# Figure of merit of pure phonon drag and the phonon-filter bound

**Result.** Electrons and long-wave phonons form two fluids that exchange momentum. Let $\alpha$ be the share of the electrons' momentum loss that goes to the coupled phonons, and $\beta$ the share of the coupled phonons' momentum loss that goes to the electrons. If the coupled phonons alone carry heat,

$$ZT^*=\frac{S_g^2\sigma T}{\kappa^*}=\frac{\alpha\beta}{1-\alpha\beta}.$$

If uncoupled phonons conduct heat in parallel,

$$ZT_g=\frac{\alpha\beta}{1-\alpha\beta}\;\frac{\kappa^*}{\kappa^*+\kappa_\text{rest}}.$$

At fixed $\alpha$ and $\beta$, $ZT^*$ is therefore an upper bound. A filter that scatters short-wave phonons alone approaches it.

## Conventions and shared premises

The system is an n-type semiconductor with carrier density $n$, effective mass $m$ and carrier charge $-e$, where $e>0$. Currents and gradients lie along $x$, and $T'=dT/dx$. There is no magnetic field. The field $E$ is the gradient of the electrochemical potential divided by $e$, so the force on an electron is $-eE$. To linear order,

$$E=\frac{J}{\sigma}+S\,T',\qquad J_Q=STJ-\kappa T'.$$

Thus $\sigma$ is measured at $T'=0$, with the phonons free to drift, and $\kappa$ at $J=0$. "Pure drag" means that the electrons carry no heat of their own. The thermopower $S$ is then the drag part $S_g$.

Phonons have the linear dispersion $\varepsilon=\hbar vq$ with one speed $v$ for all branches. Modes below a wave number $q_c$ are coupled to the electrons, and modes above it are not. Coupled phonons lose momentum to the electrons at the rate $1/\tau_{pe}$ and to everything else at the rate $1/\tau_r$. Their total loss rate is

$$\gamma=\frac1{\tau_p}=\frac1{\tau_r}+\frac1{\tau_{pe}},\qquad \beta=\frac{\tau_p}{\tau_{pe}}.$$

## Derivation 1: Boltzmann equation and force balance

**Phonon distribution.** Let $n_0(\varepsilon)$ be the Bose distribution and $\theta$ the angle between $\mathbf q$ and $x$. Electrons drifting at velocity $u$ drive the phonons towards $n_0(\varepsilon-\hbar q u\cos\theta)$. To first order this differs from $n_0$ by $\hbar q u\cos\theta\,(-\partial n_0/\partial\varepsilon)$. The steady Boltzmann equation for the deviation $\delta n$ of a coupled mode is

$$v\cos\theta\,\frac{\partial n_0}{\partial T}T'=-\frac{\delta n}{\tau_r}-\frac{1}{\tau_{pe}}\left[\delta n-\hbar q u\cos\theta\left(-\frac{\partial n_0}{\partial\varepsilon}\right)\right].$$

Since $n_0$ depends on $\varepsilon/T$,

$$\frac{\partial n_0}{\partial T}=\frac{\varepsilon}{T}\left(-\frac{\partial n_0}{\partial\varepsilon}\right).$$

Try a distribution that drifts at velocity $w$:

$$\delta n=\hbar q w\cos\theta\left(-\frac{\partial n_0}{\partial\varepsilon}\right).$$

Every term then contains the factor $\hbar q\cos\theta(-\partial n_0/\partial\varepsilon)$. Dividing by it leaves one equation for all coupled modes:

$$\frac{v^2T'}{T}=-\frac{w}{\tau_r}-\frac{w-u}{\tau_{pe}}
\quad\Rightarrow\quad
w=\beta u-\frac{v^2\tau_p}{T}T'.$$

**Phonon momentum and heat.** Let $C$ be the heat capacity per volume of the coupled modes. With sums taken per volume, $CT=\sum\varepsilon^2(-\partial n_0/\partial\varepsilon)$. The angular average of $\cos^2\theta$ is $1/3$, so the momentum density is

$$P=\sum\hbar q\cos\theta\,\delta n=\rho w,\qquad \rho=\frac{CT}{3v^2}.$$

A mode carries energy $\hbar vq$ at speed $v$, which is $v^2$ times its momentum. The heat flux of the coupled phonons is therefore $v^2P=\rho v^2w$.

**Electron force balance.** Let $\tau_0$ be the electrons' momentum relaxation time for all scattering except that by coupled phonons. Momentum is conserved in the exchange between the fluids, so

$$-enE-\frac{nm\,u}{\tau_0}-\frac{\rho}{\tau_{pe}}(u-w)=0.$$

Define the total friction coefficient $a$ and the share $\alpha$:

$$a=\frac{nm}{\tau_0}+\frac{\rho}{\tau_{pe}},\qquad \alpha=\frac{\rho}{a\,\tau_{pe}}.$$

The balance becomes $u=-enE/a+\alpha w$.

**Conductivity.** At $T'=0$ the phonons drift at $w=\beta u$. Hence $u(1-\alpha\beta)=-enE/a$, and $J=-enu$ gives

$$\sigma=\frac{e^2n^2}{a(1-\alpha\beta)}.$$

**Thermopower.** At $J=0$ the electrons stand still, $u=0$, and $w=-v^2\tau_pT'/T$. Their force balance requires $E=a\alpha w/(en)$. Using $a\alpha=\rho/\tau_{pe}$ and $\rho v^2/T=C/3$,

$$S_g=-\frac{a\alpha v^2\tau_p}{enT}=-\frac{\beta C}{3en}.$$

**Thermal conductivity.** In the same open-circuit state the heat flux is $\rho v^2w$, so

$$\kappa^*=\frac{\rho v^4\tau_p}{T}=\frac{Cv^2\tau_p}{3}.$$

**Figure of merit.** Combining the three coefficients,

$$\frac{S_g^2\sigma T}{\kappa^*}
=\frac{a^2\alpha^2v^4\tau_p^2}{e^2n^2T^2}\cdot\frac{e^2n^2}{a(1-\alpha\beta)}\cdot\frac{T^2}{\rho v^4\tau_p}
=\frac{a\alpha^2\tau_p}{\rho(1-\alpha\beta)}.$$

Replacing $a\alpha$ by $\rho/\tau_{pe}$ leaves $\alpha\beta/(1-\alpha\beta)$.

**Uncoupled phonons.** These modes exchange no momentum with either fluid, so $S_g$ and $\sigma$ stay as they are. Their heat flux $-\kappa_\text{rest}T'$ adds to that of the coupled phonons. The denominator becomes $\kappa^*+\kappa_\text{rest}$, which gives the second formula of the result.

## Derivation 2: one resistivity under two thermal conditions

This route calculates neither $S_g$ nor $\kappa^*$. It compares the resistivity of a sample held at uniform temperature with that of a sample through which no heat can flow.

**Thermodynamic step.** Set $J_Q=0$ in the transport relations. The current then builds up the gradient $T'=STJ/\kappa$, and the field is

$$E=\frac{J}{\sigma}+\frac{S^2TJ}{\kappa}=\frac{J}{\sigma}(1+ZT).$$

Writing $r_\text{iso}=1/\sigma$ for the isothermal resistivity and $r_\text{ad}$ for the adiabatic one,

$$ZT=\frac{r_\text{ad}}{r_\text{iso}}-1.$$

**Isothermal sample.** The field feeds momentum into the electrons at the rate $f=-enE$ per volume. Each portion stays there for a mean time $\tau_e$. On leaving, a share $\alpha$ enters the coupled phonons, and a share $\beta$ of that returns to the electrons. After one round trip the portion $\alpha\beta$ is back, after two $(\alpha\beta)^2$, and so on. The electron momentum density is

$$P_e=f\tau_e\left[1+\alpha\beta+(\alpha\beta)^2+\dots\right]=\frac{f\tau_e}{1-\alpha\beta},\qquad \alpha\beta<1.$$

**Adiabatic sample with coupled phonons alone.** The coupled phonons' heat flux is $v^2P$. No heat flux means $P=0$: the temperature gradient takes up the momentum that the electrons deliver. A phonon fluid without momentum returns none, so the series stops after its first term and $P_e=f\tau_e$.

**Comparison.** The current is $J=-eP_e/m$ in both samples. At equal field the currents have the ratio $1/(1-\alpha\beta)$, and so have the resistivities $r_\text{ad}/r_\text{iso}$. Therefore

$$ZT^*=\frac{1}{1-\alpha\beta}-1=\frac{\alpha\beta}{1-\alpha\beta}.$$

**Adiabatic sample with uncoupled phonons.** Total heat flow now vanishes when $STJ=(\kappa^*+\kappa_\text{rest})T'$. The coupled phonons carry the flux

$$STJ-\kappa^*T'=\varphi\,STJ,\qquad \varphi=\frac{\kappa_\text{rest}}{\kappa^*+\kappa_\text{rest}}.$$

At $T'=0$ and the same current they would carry $STJ$. Their momentum, and with it the momentum they return, is thus the fraction $\varphi$ of the isothermal value. The electron balance reads $f=(P_e/\tau_e)(1-\alpha\beta\varphi)$, while the isothermal one reads $f=(P_e/\tau_e)(1-\alpha\beta)$. Hence

$$ZT_g=\frac{1-\alpha\beta\varphi}{1-\alpha\beta}-1=\frac{\alpha\beta}{1-\alpha\beta}(1-\varphi),$$

and $1-\varphi=\kappa^*/(\kappa^*+\kappa_\text{rest})$, as in the first derivation.

## Which conductivity goes into the formula

The form of the answer depends on the conditions under which $\sigma$ and $\kappa$ are defined. Consider coupled phonons alone.

- With the adiabatic conductivity $\sigma(1-\alpha\beta)$ in place of $\sigma$, the ratio $S_g^2\sigma T/\kappa^*$ becomes $\alpha\beta$.
- With the thermal conductivity at $E=0$ in place of $\kappa^*$, it also becomes $\alpha\beta$. At $E=0$ the current is $J=-\sigma S_gT'$, so this conductivity is $\kappa^*+S_g^2\sigma T=\kappa^*/(1-\alpha\beta)$.

The figure of merit of this page uses the isothermal $\sigma$ and the open-circuit $\kappa$. With these, $ZT^*=1$ requires $\alpha\beta=1/2$.

## Scattering all phonons, or short waves alone

Let the uncoupled modes have heat capacity $C_s$ and momentum loss rate $\gamma_s=1/\tau_s$, so that $\kappa_\text{rest}=C_sv^2/(3\gamma_s)$. With $c=C_s/C$,

$$\frac{\kappa_\text{rest}}{\kappa^*}=\frac{c\,\gamma}{\gamma_s}.$$

**Short-wave filter.** Add a loss rate $\gamma_x$ to the uncoupled modes alone. Then $\alpha$, $\beta$ and $\kappa^*$ are unchanged, and

$$ZT_g=\frac{ZT^*}{1+c\gamma/(\gamma_s+\gamma_x)}.$$

This rises with $\gamma_x$ and tends to $ZT^*$. To reach $9/10$ of the bound, the filter must bring $\kappa_\text{rest}$ down to $\kappa^*/9$.

**Uniform scattering.** Add $\gamma_x$ to every mode instead. Let $Y=\gamma+\gamma_x$, $Z_s=\gamma_s+\gamma_x$ and $g=\tau_{pe}/\alpha$. The share $\beta$ becomes $1/(\tau_{pe}Y)$, so $gY=1/(\alpha\beta)>1$ and

$$\frac1{ZT_g}=(gY-1)\left(1+\frac{cY}{Z_s}\right).$$

Its derivative with respect to $\gamma_x$ can be written in two ways:

$$g\left(1+\frac{cY}{Z_s}\right)+\frac{c(gY-1)(Z_s-Y)}{Z_s^2}
= g+\frac{c}{Z_s^2}\left[gY(2Z_s-Y)+Y-Z_s\right].$$

For $Y\le Z_s$ the first form is positive. For $Z_s<Y\le 2Z_s$ the second form is positive. If $\gamma\le2\gamma_s$, then $Y\le2Z_s$ for every $\gamma_x\ge0$, and uniform scattering lowers $ZT_g$ throughout.

The condition matters. If the short-wave modes are much longer-lived than the coupled ones, the added rate can cut $\kappa_\text{rest}$ by a larger factor than the one by which it weakens the drag. The example below contains such a case.

## Worked example: a model semiconductor at low temperature

Take a model n-type semiconductor at 10 K. All parameters in this table are assumed.

| Assumed parameter | Value |
|---|---|
| carrier density $n$ | 10¹⁸ cm⁻³ |
| effective mass $m$, in electron masses | 0.3 |
| sound speed $v$, three equal branches | 6000 m/s |
| electron time $\tau_0$ | 5 ps |
| phonon-to-electron time $\tau_{pe}$ | 1 ns |
| other loss time of coupled phonons $\tau_r$ | 4 ns |
| loss time of uncoupled phonons $\tau_s$ | 1 ns |

The electrons fill one isotropic, spin-degenerate band. A phonon that moves an electron between two points of the Fermi sphere has at most the wave number $2k_F$, so the model takes $q_c=2k_F$ with $k_F=(3\pi^2n)^{1/3}$. The thermal energy is 0.862 meV and the Fermi energy 12.2 meV. With $x_c=\hbar vq_c/(k_BT)=$ 2.84,

$$C=\frac{3k_B}{2\pi^2}\left(\frac{k_BT}{\hbar v}\right)^3\int_0^{x_c}\frac{x^4e^x}{(e^x-1)^2}\,dx.$$

The uncoupled modes contribute the same integral from $x_c$ to infinity; the model sets no upper limit to their wave number. The whole integral from zero equals $4\pi^4/15$. This gives $C=$ 114 J/(m³ K) and $c=$ 3.95.

The momentum shares are $\alpha=$ 0.162 and $\beta=$ 0.800. The bound is $ZT^*=$ 0.149.

Now apply an added loss time $1/\gamma_x$, also assumed: 1 ns for all modes in the uniform case, and 10 ps for the uncoupled modes alone in the filter case.

| Case | $\beta$ | $S_g$ (mV/K) | $\kappa^*$ (W/(m K)) | $\kappa_\text{rest}$ (W/(m K)) | $ZT_g$ |
|---|---|---|---|---|---|
| no added scattering | 0.800 | −0.190 | 1.10 | 5.42 | 0.0251 |
| all modes | 0.444 | −0.106 | 0.610 | 2.71 | 0.0143 |
| short waves alone | 0.800 | −0.190 | 1.10 | 0.0537 | 0.142 |

Uniform scattering reduces both thermal conductivities, yet $ZT_g$ falls because the thermopower enters squared. The filter leaves the thermopower alone and brings $ZT_g$ to the fraction 0.953 of the bound. To reach $9/10$ of it, the added loss time for short waves must be 23.0 ps.

Scattering short waves alone is compared with scattering all modes in the plot of $ZT_g$ against the added loss rate $\gamma_x$, at 10 K and with the parameters of the first table held fixed. From nearly the same value at weak added scattering, the curve for short waves alone rises towards the bound $ZT^*$, while the curve for all modes falls towards zero.

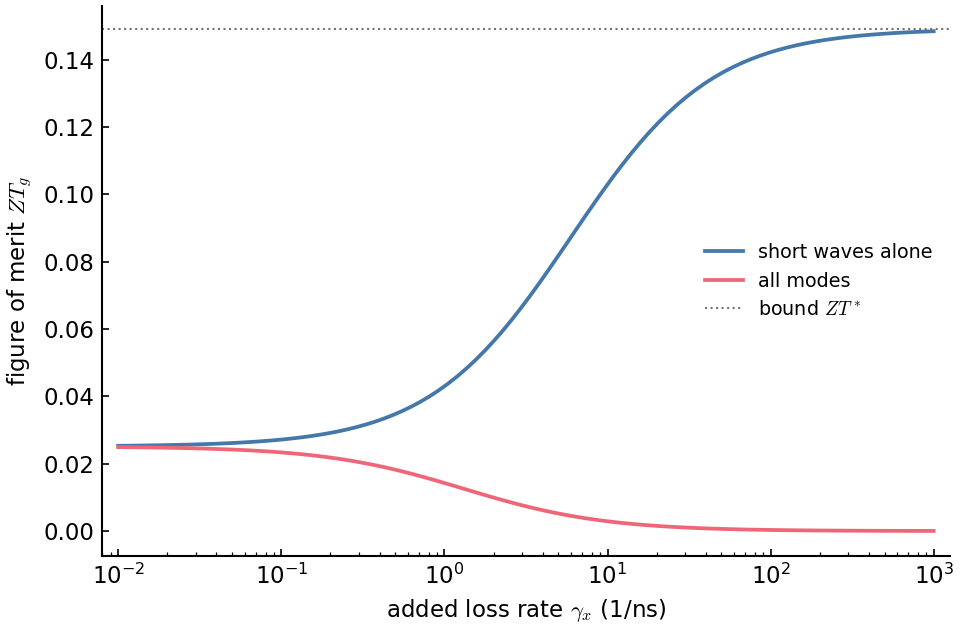

In this model $\gamma<2\gamma_s$, so the fall under uniform scattering follows from the proof above. Replace $\tau_s$ by an assumed 20 ns and the condition fails: the same uniform scattering then raises $ZT_g$ from 0.00149 to 0.00821. Both values lie below the bound $ZT^*$ of the unscattered model.

## What each route assumes

**Both routes** assume linear response, electrons that carry no heat, momentum conservation in the exchange between the two fluids, and one sound speed, so that the phonon heat flux is $v^2P$. Both separate the modes sharply into coupled and uncoupled ones, with no momentum exchange between the two groups.

**Derivation 1** assumes in addition:

- one $\tau_r$ and one $\tau_{pe}$ for all coupled modes, which makes the drifting Bose distribution a solution;
- electrons that drive the phonons towards a Bose distribution drifting at $u$.

It does not presuppose the Kelvin relation between Peltier heat and thermopower. It yields it: at $T'=0$ the heat flux is $\rho v^2\beta u=S_gTJ$.

**Derivation 2** assumes in addition:

- the Kelvin relation, which enters through the term $STJ$ and holds here by Onsager's theorem without a magnetic field;
- momentum losses of each fluid proportional to its own momentum density, with shares $\alpha$ and $\beta$ that do not depend on how the momentum was supplied.

It needs neither the heat capacity nor the shape of the phonon distribution.